# Three treatments of one defect level

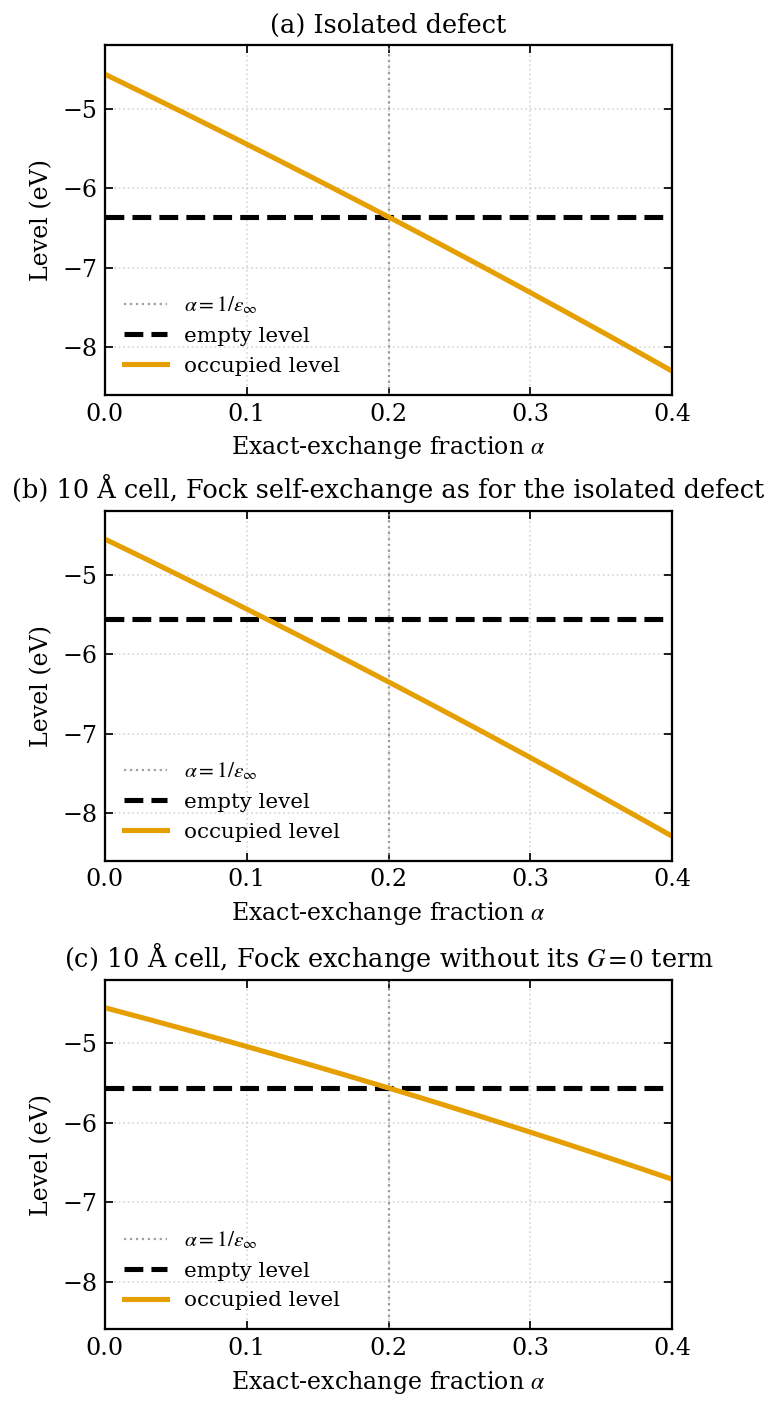

Cover the panel titles. Each panel shows the same model defect, with one localized orbital in a continuum host of dielectric constant $\epsilon_\infty=5$. Match the panels to these treatments, using only the lines:

- periodic Coulomb repulsion, periodic self-exchange
- periodic Coulomb repulsion, isolated self-exchange
- isolated Coulomb repulsion, isolated self-exchange

Then estimate the orbital's Coulomb self-repulsion, which is not plotted: $J$ for the isolated defect and $J_{per}$ in the periodic cell.

## Line of reasoning

**Crossing.** Filling the orbital raises its level by the screened repulsion and lowers it by a fraction $\alpha$ of the bare self-exchange. If both contain the same integral, they cancel at $\alpha=1/\epsilon_\infty$, whatever the integral's size. The panel that misses the dotted line must therefore mix two different integrals. (The model leaves out the semilocal exchange–correlation response, so a real defect need not cross at $1/\epsilon_\infty$.)

**Slope.** The other two panels differ in steepness. An empty orbital has no self-exchange, so the dashed line is flat. The orange line falls at a rate equal to the self-repulsion used in the exchange, exactly so at the dotted line. In the cell, the neutralizing background makes this integral smaller, so the gentler slope belongs to the fully periodic treatment.

**Estimating $J$.** In the top panel the orange line runs from about $-4.55$ to $-8.3$ eV. The dotted line lies midway, so the mean slope is close to the slope there:

$$J\approx\frac{3.75\ \text{eV}}{0.4}\approx 9.4\ \text{eV}.$$

**Estimating $J_{per}$.** In the mixed panel, cancellation requires $J_{per}/\epsilon_\infty\approx\alpha_\times J$, where $\alpha_\times$ is the crossing you read there. The relation is approximate because the orbital changes shape slightly on filling. Hence

$$J_{per}\approx 5\,\alpha_\times J.$$

Now find $J_{per}$ a second way, from the orange slope in the bottom panel. The two results should agree within your reading error: the displaced crossing and the gentler slope both measure the repulsion lost in the cell.